# The thermodynamic window for oxidising silicon beside a metal

A piece of silicon and a piece of a metal M lie in the same mixture of steam and hydrogen. We derive the range of gas compositions in which the silicon turns into SiO₂ while the metal stays reduced. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

**Premise 1: fixed conditions.** The temperature $T$ and the total pressure $P$ are uniform and constant. The gas is a reservoir, so its partial pressures stay fixed whatever the solids take up or give off. Its composition is described by the ratio

$$r=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}},\qquad 0<r<\infty .$$

**Premise 2: ideal gas.** Each gas species $j$ has the molar chemical potential

$$\mu_j=\mu_j^\circ(T)+RT\ln\frac{p_j}{p^\circ}. \tag{1}$$

Here $p^\circ$ is the standard pressure, and $R$ without a subscript is the gas constant. The standard state of water is the ideal vapour at $p^\circ$.

**Premise 3: pure bulk solids.** Each solid is a separate stoichiometric phase without surface, interface or strain energy. Its chemical potential equals its standard value $\mu^\circ(T)$. Step 9 adds a pressure term to this value.

**Premise 4: allowed reactions.** The solids are Si, SiO₂, M and one oxide $\mathrm{M}_x\mathrm{O}_y$, and each element can exchange oxygen with the gas. The model contains no silicides, silicates, hydroxides or volatile oxides. Step 7 admits further solid oxides of M.

**Premise 5: the second law.** At fixed $T$ and $P$, a spontaneous change lowers the Gibbs energy $G$ of solids and gas together. The words "oxidises" and "stays reduced" refer to this direction of change and make no statement about its rate.

## Step 1. Put the oxides on a common basis

> **Predict.** One mole of SiO₂ holds two moles of oxygen atoms, and one mole of a monoxide holds one. Per mole of what should their formation free energies be compared?

A water molecule delivers one oxygen atom to whichever solid it oxidises, so we count per mole of O atoms. Let X stand for either element, labelled $i=\mathrm{Si}$ or $i=\mathrm{M}$, and write the formation of its oxide as

$$\frac{x}{y}\,\mathrm{X}+\frac12\,\mathrm{O_2}\rightarrow\frac1y\,\mathrm{X}_x\mathrm{O}_y .$$

The standard free energy of this reaction, products minus reactants, defines

$$g_i=\frac1y\,\mu^\circ_{\mathrm{X}_x\mathrm{O}_y}-\frac xy\,\mu^\circ_{\mathrm X}-\frac12\,\mu^\circ_{\mathrm{O_2}} . \tag{2}$$

For silicon $x=1$ and $y=2$, so $g_{\mathrm{Si}}$ is half the formation free energy of one mole of SiO₂. For a monoxide such as NiO, $x=y=1$, and $g_{\mathrm M}$ is the whole formation free energy of one mole.

Water is the oxide of hydrogen. The reaction $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightarrow\mathrm{H_2O}$ already involves one mole of O atoms and defines

$$g_{\mathrm{H_2O}}=\mu^\circ_{\mathrm{H_2O}}-\mu^\circ_{\mathrm{H_2}}-\frac12\,\mu^\circ_{\mathrm{O_2}} . \tag{3}$$

All three quantities are taken at the temperature $T$ of the gas.

## Step 2. Find the free energy of oxidation by steam

Subtracting the formation of water from the formation of the oxide removes O₂ and leaves

$$\frac xy\,\mathrm X+\mathrm{H_2O}\rightarrow\frac1y\,\mathrm X_x\mathrm O_y+\mathrm{H_2}. \tag{4}$$

> **Predict.** Count the gas molecules on each side. Will the free energy of this reaction depend on the two partial pressures separately, or on one combination of them?

Let $\xi$ be the number of moles of O atoms transferred to the solid. An advance $d\xi$ consumes $(x/y)\,d\xi$ moles of X and $d\xi$ moles of steam. It produces $d\xi/y$ moles of oxide and $d\xi$ moles of hydrogen. At fixed $T$ and $P$ we have $dG=\sum_j\mu_j\,dn_j$, where $n_j$ is the amount of species $j$. The reaction free energy is therefore

$$\Delta G_i\equiv\frac{dG}{d\xi}=\frac1y\,\mu_{\mathrm X_x\mathrm O_y}-\frac xy\,\mu_{\mathrm X}+\mu_{\mathrm{H_2}}-\mu_{\mathrm{H_2O}} .$$

Insert the standard values for the solids and equation (1) for the gases:

$$\Delta G_i=\left[\frac1y\,\mu^\circ_{\mathrm X_x\mathrm O_y}-\frac xy\,\mu^\circ_{\mathrm X}\right]-\left[\mu^\circ_{\mathrm{H_2O}}-\mu^\circ_{\mathrm{H_2}}\right]+RT\ln\frac{p_{\mathrm{H_2}}}{p^\circ}-RT\ln\frac{p_{\mathrm{H_2O}}}{p^\circ}.$$

By (2) the first bracket is $g_i+\tfrac12\mu^\circ_{\mathrm{O_2}}$, and by (3) the second is $g_{\mathrm{H_2O}}+\tfrac12\mu^\circ_{\mathrm{O_2}}$. The oxygen terms cancel in the difference, and $p^\circ$ cancels between the logarithms:

$$\boxed{\Delta G_i=g_i-g_{\mathrm{H_2O}}-RT\ln r} \tag{5}$$

One gas molecule enters reaction (4) and one leaves, so the pressures appear through their ratio $r$. An inert diluent that lowers both partial pressures by the same factor leaves $\Delta G_i$ unchanged.

## Step 3. Locate the threshold for one element

> **Predict.** Does the oxide form above or below the ratio at which $\Delta G_i$ vanishes? Does a more negative $g_i$ raise or lower that ratio?

Call the threshold ratio $R_i$. Setting (5) to zero gives $RT\ln R_i=g_i-g_{\mathrm{H_2O}}$, that is,

$$R_i=\exp\frac{g_i-g_{\mathrm{H_2O}}}{RT}. \tag{6}$$

With this definition equation (5) becomes

$$\Delta G_i=RT\ln\frac{R_i}{r}. \tag{7}$$

By Premises 1 and 3, no chemical potential changes as the reaction advances. Hence $G$ is linear in $\xi$ with slope $\Delta G_i$, and there are three cases.

- For $r>R_i$ the slope is negative. The Gibbs energy falls until the element is used up, so the oxide is the stable solid.
- For $r<R_i$ the slope is positive. The Gibbs energy is lowest with no oxide, so the element is stable and any oxide present tends to be reduced.
- For $r=R_i$ the slope is zero, and element and oxide coexist in any proportion.

By (6), a more negative $g_i$ lowers the threshold, so less steam is needed to form that oxide. An element with $g_i<g_{\mathrm{H_2O}}$ has $R_i<1$, and one with $g_i>g_{\mathrm{H_2O}}$ has $R_i>1$.

## Step 4. Impose both conditions

> **Predict.** Silicon and the metal see the same $r$. Which two inequalities must it satisfy, and does $g_{\mathrm{H_2O}}$ affect whether they can be satisfied together?

Silicon oxidises when $\Delta G_{\mathrm{Si}}<0$, which by (7) means $r>R_{\mathrm{Si}}$. The metal stays reduced when $\Delta G_{\mathrm M}>0$, which means $r<R_{\mathrm M}$. Together these give the window

$$\boxed{R_{\mathrm{Si}}<\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}<R_{\mathrm M}} \tag{8}$$

We define its width $W$ as the ratio of the upper edge to the lower edge. Dividing the two expressions (6) subtracts their exponents, and $g_{\mathrm{H_2O}}$ cancels:

$$\boxed{W=\frac{R_{\mathrm M}}{R_{\mathrm{Si}}}=\exp\frac{g_{\mathrm M}-g_{\mathrm{Si}}}{RT}} \tag{9}$$

The window exists when $W>1$, which is equivalent to $g_{\mathrm M}>g_{\mathrm{Si}}$. On a logarithmic axis it spans $\log_{10}W=(g_{\mathrm M}-g_{\mathrm{Si}})/(RT\ln10)$ decades. A change of $g_{\mathrm{H_2O}}$ would slide both edges along that axis by the same distance. Below the window both elements stay reduced, and above it both oxidise.

The same condition can be written for the steam fraction of the reactive gas,

$$f=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2O}}+p_{\mathrm{H_2}}}=\frac{r}{1+r}.$$

Since $df/dr=1/(1+r)^2$ is positive, the inequalities keep their direction:

$$\frac{R_{\mathrm{Si}}}{1+R_{\mathrm{Si}}}<f<\frac{R_{\mathrm M}}{1+R_{\mathrm M}}. \tag{10}$$

In particular, the hydrogen fraction $1-f$ must exceed $1/(1+R_{\mathrm M})$ to keep the metal reduced.

## Step 5. Share out the driving force

Define the drive to oxidise silicon as $A_{\mathrm{Si}}=-\Delta G_{\mathrm{Si}}$ and the margin protecting the metal as $A_{\mathrm M}=\Delta G_{\mathrm M}$. Both are positive inside the window.

> **Predict.** Can a change of gas composition increase both at once?

Add the two expressions that follow from (7):

$$A_{\mathrm{Si}}+A_{\mathrm M}=RT\ln\frac{r}{R_{\mathrm{Si}}}+RT\ln\frac{R_{\mathrm M}}{r}=RT\ln W=g_{\mathrm M}-g_{\mathrm{Si}} . \tag{11}$$

The sum is independent of $r$, so whatever one gains the other loses. The smaller of two numbers with a fixed sum is largest when the two are equal. Equality requires $r/R_{\mathrm{Si}}=R_{\mathrm M}/r$, which places the centre of the window at

$$r_*=\sqrt{R_{\mathrm{Si}}R_{\mathrm M}},\qquad A_{\mathrm{Si}}=A_{\mathrm M}=\tfrac12\,(g_{\mathrm M}-g_{\mathrm{Si}}). \tag{12}$$

To interpret the sum, subtract reaction (4) for the metal from reaction (4) for silicon. The gases cancel and leave

$$\tfrac12\,\mathrm{Si}+\frac1y\,\mathrm M_x\mathrm O_y\rightarrow\tfrac12\,\mathrm{SiO_2}+\frac xy\,\mathrm M .$$

The free energy of this reaction is $\Delta G_{\mathrm{Si}}-\Delta G_{\mathrm M}=-RT\ln W$. The existence of a window is thus equivalent to silicon being able to take oxygen from the metal's oxide.

## Step 6. Check the result through the oxygen pressure

For this step, let the gas also contain O₂ in equilibrium with the hydrogen and steam.

> **Predict.** Can this oxygen oxidise a metal that the steam leaves reduced? How wide is the window when measured in oxygen pressure?

Equilibrium in the gas means $\mu_{\mathrm{H_2O}}=\mu_{\mathrm{H_2}}+\tfrac12\mu_{\mathrm{O_2}}$. With (1) and (3) this reads

$$\tfrac12RT\ln\frac{p_{\mathrm{O_2}}}{p^\circ}=g_{\mathrm{H_2O}}+RT\ln r,\qquad\text{or}\qquad \frac{p_{\mathrm{O_2}}}{p^\circ}=r^2\exp\frac{2g_{\mathrm{H_2O}}}{RT}. \tag{13}$$

By (1) and (2), direct oxidation by O₂ has the free energy $g_i-\tfrac12RT\ln(p_{\mathrm{O_2}}/p^\circ)$ per mole of O atoms. Substituting (13) turns this into $g_i-g_{\mathrm{H_2O}}-RT\ln r$, which is equation (5) again. The two oxidants therefore give the same verdict on each solid.

Putting the edges $r=R_i$ into (13) gives the window in oxygen pressure:

$$\exp\frac{2g_{\mathrm{Si}}}{RT}<\frac{p_{\mathrm{O_2}}}{p^\circ}<\exp\frac{2g_{\mathrm M}}{RT}.$$

The ratio of these edges is $W^2$, because an O₂ molecule carries two oxygen atoms and a water molecule carries one.

## Step 7. Allow the metal several oxides

> **Predict.** Suppose M forms several solid oxides, labelled $k$, with formation free energies $g_k$ per mole of O atoms. Which one sets the upper edge?

Start from the bare metal and put $\xi_k\ge0$ moles of O atoms into oxide $k$. By Step 2, the Gibbs energy changes by

$$\sum_k\xi_k\left(g_k-g_{\mathrm{H_2O}}-RT\ln r\right).$$

If every bracket is positive, any formation of oxide raises $G$ and the metal is stable. If one bracket is negative, forming that oxide lowers $G$. The smallest bracket belongs to the lowest $g_k$, so equations (8) and (9) hold with $g_{\mathrm M}=\min_k g_k$.

## Step 8. Change the temperature

Write each formation free energy as $g=h-Ts$. Here $h$ and $s=-dg/dT$ are the standard formation enthalpy and entropy per mole of O atoms.

> **Predict.** Is it the enthalpy or the entropy that decides whether the window widens on heating?

The product rule gives the Gibbs–Helmholtz relation,

$$\frac{d}{dT}\left(\frac gT\right)=-\frac sT-\frac{h-Ts}{T^2}=-\frac h{T^2}.$$

Applied to the logarithms of (6) and (9), it yields

$$\frac{d\ln R_i}{dT}=-\frac{h_i-h_{\mathrm{H_2O}}}{RT^2},\qquad \frac{d\ln W}{dT}=-\frac{h_{\mathrm M}-h_{\mathrm{Si}}}{RT^2}. \tag{14}$$

The enthalpies decide the signs. A threshold rises on heating when reaction (4) is exothermic and falls when it is endothermic. The window narrows on heating when $h_{\mathrm M}>h_{\mathrm{Si}}$.

## Step 9. Raise the pressure

> **Predict.** The total pressure has dropped out of (5). If the gas stays ideal, through which phases can it re-enter?

It can re-enter through the solids, whose chemical potentials obey $d\mu=v\,dP$ at fixed temperature, with $v$ the molar volume. Extend Premise 3 by taking them to be incompressible, so that $\mu=\mu^\circ+v\,(P-p^\circ)$. Equation (5) then gains the term $\Delta v_i\,(P-p^\circ)$, where

$$\Delta v_i=\frac1y\,v_{\mathrm X_x\mathrm O_y}-\frac xy\,v_{\mathrm X}$$

is the change of solid volume per mole of O atoms. Setting the extended equation to zero gives

$$R_i(P)=R_i\exp\frac{\Delta v_i\,(P-p^\circ)}{RT}. \tag{15}$$

If the solid expands on oxidation, pressure raises its threshold. At $P=p^\circ$ equation (15) reduces to (6).

## Numerical illustration: a model of nickel against NiO at 600 °C

Take a metal with the single oxide MO, standing for nickel and NiO, at $T=$ 873.15 K and $P=p^\circ=$ 100 kPa. The enthalpies and entropies in the table are assumed, round parameters of a model system. All results below belong to this model and are not measured properties of nickel or silicon.

| Formation reaction, per mole of O atoms | Assumed $h$ (kJ/mol) | Assumed $s$ (J/(mol K)) |
|---|---|---|
| ½ Si + ½ O₂ → ½ SiO₂ | −450 | −90 |
| H₂ + ½ O₂ → H₂O | −245 | −55 |
| M + ½ O₂ → MO | −235 | −85 |

From $g=h-Ts$ we obtain $g_{\mathrm{Si}}=$ -371.4 kJ/mol, $g_{\mathrm{H_2O}}=$ -197.0 kJ/mol and $g_{\mathrm M}=$ -160.8 kJ/mol. The thermal energy is $RT=$ 7.26 kJ/mol.

> **Predict.** Order the three free energies. Is there a window, and does it contain a gas with equal parts of steam and hydrogen?

The order is $g_{\mathrm{Si}}<g_{\mathrm{H_2O}}<g_{\mathrm M}$. By Step 3 this gives $R_{\mathrm{Si}}<1<R_{\mathrm M}$, so the window exists and contains $r=1$.

**Edges and width.** The exponents in (6) are -24.03 for silicon and 4.99 for the metal. Hence

- the lower edge is $R_{\mathrm{Si}}=$ 3.67 × 10⁻¹¹;
- the upper edge is $R_{\mathrm M}=$ 146;
- the width is $W=$ 3.99 × 10¹², or 12.6 decades.

By (12) the centre lies at $r_*=$ 7.33 × 10⁻⁵, where the drive on the silicon and the margin of the metal are both 105 kJ/mol. By (10) the hydrogen fraction must exceed 0.68 percent.

> **Predict.** Gas A has the steam fraction $f=$ 0.9 and gas B has $f=$ 0.999. Which of them leaves the metal reduced?

Equation (5), with $r=f/(1-f)$, gives:

| Gas | $r$ | $\Delta G_{\mathrm{Si}}$ (kJ/mol) | $\Delta G_{\mathrm M}$ (kJ/mol) | Outcome |
|---|---|---|---|---|
| A | 9 | −190 | 20.2 | silicon oxidises, metal stays reduced |
| B | 999 | −225 | −13.9 | both oxidise |

In both rows $\Delta G_{\mathrm M}-\Delta G_{\mathrm{Si}}$ equals 211 kJ/mol, as (11) requires.

**Temperature.** Equation (14) gives $d\ln R_{\mathrm{Si}}/dT=$ 0.0323 K⁻¹ and $d\ln R_{\mathrm M}/dT=$ −0.00158 K⁻¹. On heating, the lower edge rises and the upper edge falls, so the window narrows, with $d\ln W/dT=$ −0.0339 K⁻¹.

The ratio $r$ at the two edges and at the centre of the window is plotted on a logarithmic axis against temperature, with $P=p^\circ$ and the assumed $h$ and $s$ held constant. Silicon oxidises while the metal stays reduced between the outer curves, which are 12.6 decades apart at 600 °C and approach each other on heating mainly because $R_{\mathrm{Si}}$ rises. The upper edge falls so little that gas A stays inside the window and gas B above it over the whole range shown.

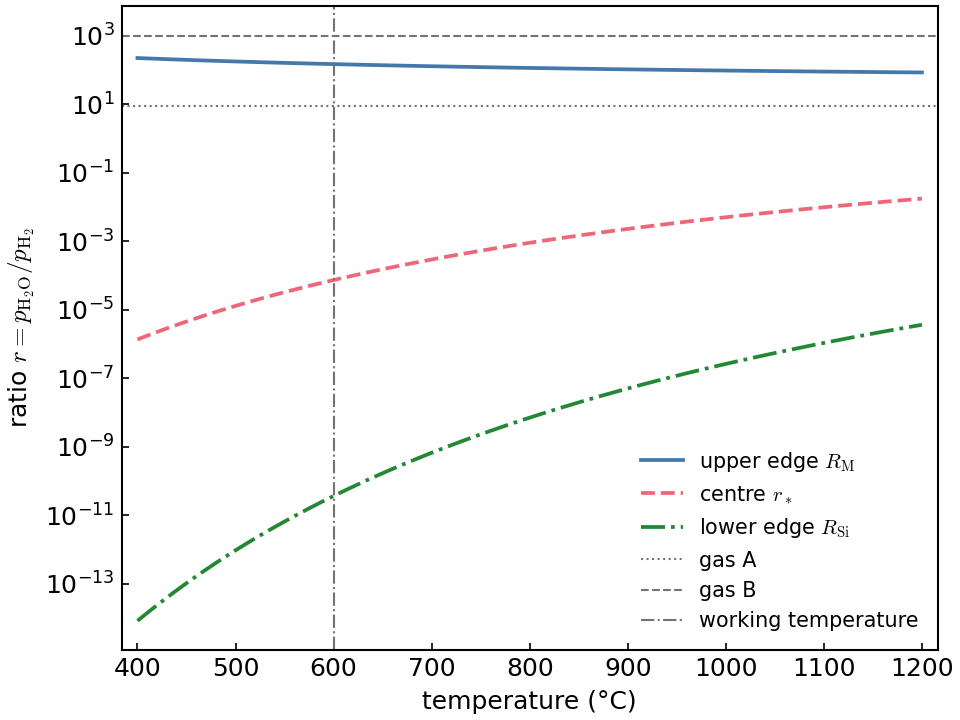

**Pressure.** The compiled lattice constant of rock-salt NiO is $a=$ 4.171 Å (Liu, 2019), and we assume it for the model oxide at the working temperature. The cubic cell holds four formula units, so with Avogadro's constant $N_A$ the molar volume is $v_{\mathrm{MO}}=N_Aa^3/4=$ 10.9 cm³/mol. Assume also that the metal has a smaller molar volume than its oxide, so that $0<\Delta v_{\mathrm M}<v_{\mathrm{MO}}$. By (15), raising the pressure to 2.5 MPa then raises $R_{\mathrm M}$ by a relative amount between zero and 0.362 percent. At that pressure the model metal still stays reduced in gas A and still oxidises in gas B.